To obtain the heat conductivity $\kappa$ of a helium–argon gas from equilibrium fluctuations, we keep only the energy transport that remains when helium has no net displacement. At zero total momentum, argon then has none either. In Fig. 1a, this selection is the dashed line.

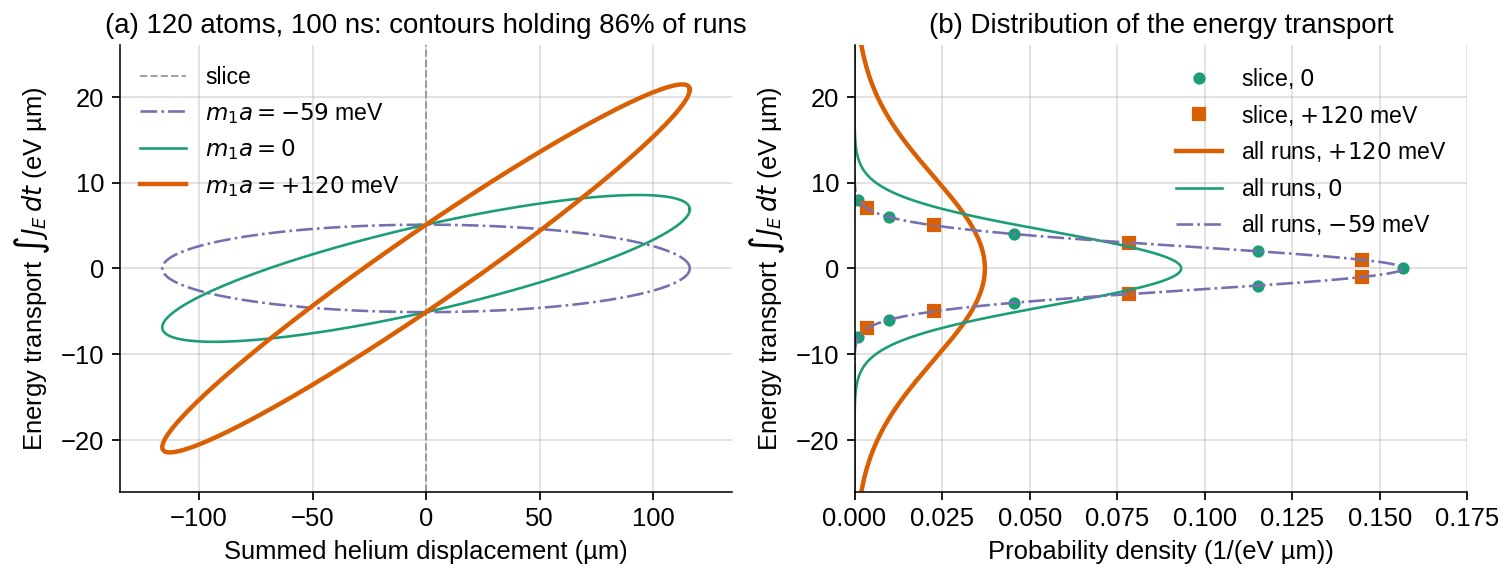

**Figure 1.** Energy transport, the time-integrated energy flux $J_E$, in a hard-sphere gas (75% helium, 350 K, 1 atm). Gaussian distributions are calculated from kinetic-theory coefficients. The setting $m_1a$ shifts helium's energy zero relative to argon's ($m_1$: helium mass). (a) Contours at two standard deviations. (b) Densities for all runs and for the slice at zero helium displacement.

Changing $m_1a$ shears the contour vertically, in proportion to helium displacement, so the crossings with the dashed line stay fixed. Half the upper crossing height is the slice's standard deviation $\sigma$. With $\sigma$ in eV µm, $\kappa=\sigma^2/75.4$ W/(m K), which gives 0.08–0.09 W/(m K).

Without the selection, the setting matters. In Fig. 1b, the squared ratio of the slice's peak density to that of the solid orange curve shows that $+120$ meV inflates the apparent conductivity about 18-fold. At $-59$ meV the tilt vanishes, and all runs give the slice's distribution directly.